# Is the model hole accurate around an electron in aluminium?

Around each electron in a metal, other electrons of the same spin are depleted: the exchange hole. For a uniform electron gas at aluminium's density, a smooth model of this hole gives the screened exchange energy to within about 1 meV per electron. Many would conclude that the model is accurate at every distance the screened interaction reaches. Follow the green dashed curve in panel (a), which adds up the energy error outwards from the electron, in thousandths of the unscreened exchange energy.

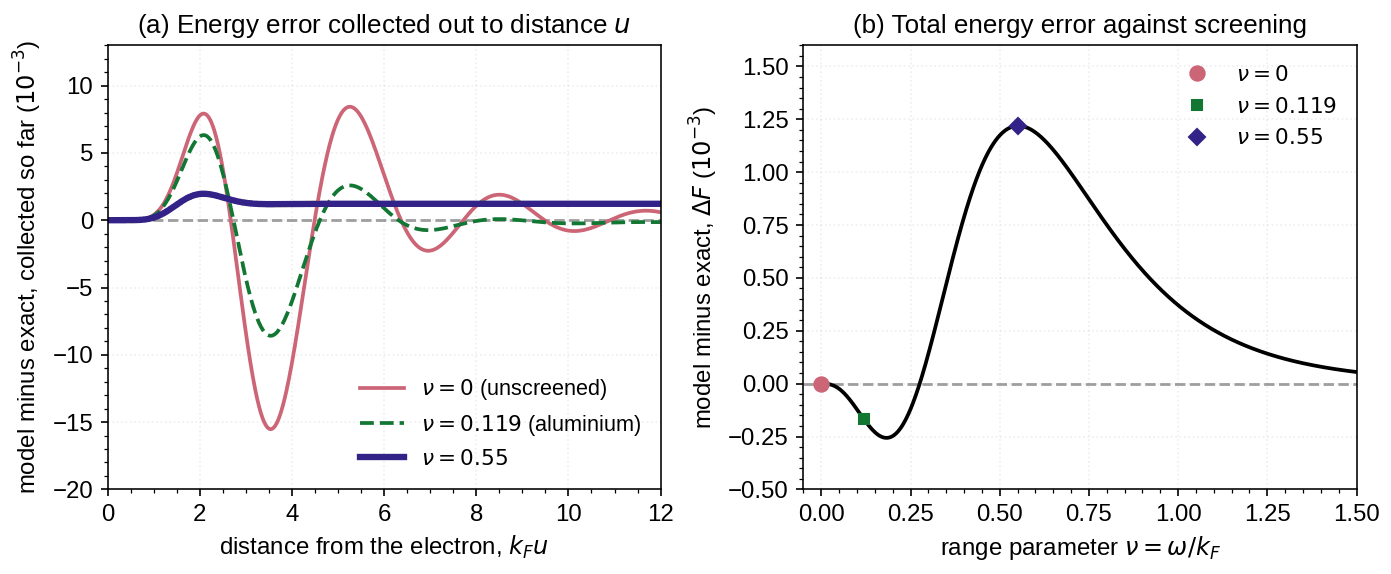

The curve climbs, plunges and climbs again before settling near zero. This limits the claim: the total is good, but the separate distances are not.

A calculation can test local accuracy against cancellation. Keep the model hole out to $k_F u = 3.5$ ($u$ is distance, $k_F$ the Fermi wavenumber), put the exact hole beyond it, and recompute the energy. If the model were accurate everywhere, little would change. If errors beyond the cut cancel those inside it, the better outer hole must make the energy worse. The green trough predicts the new error: about fifty times the green square's total in panel (b).

As a control, repeat the swap with the stronger screening of the dark blue curve. It is almost flat beyond 3.5, so its error should stay.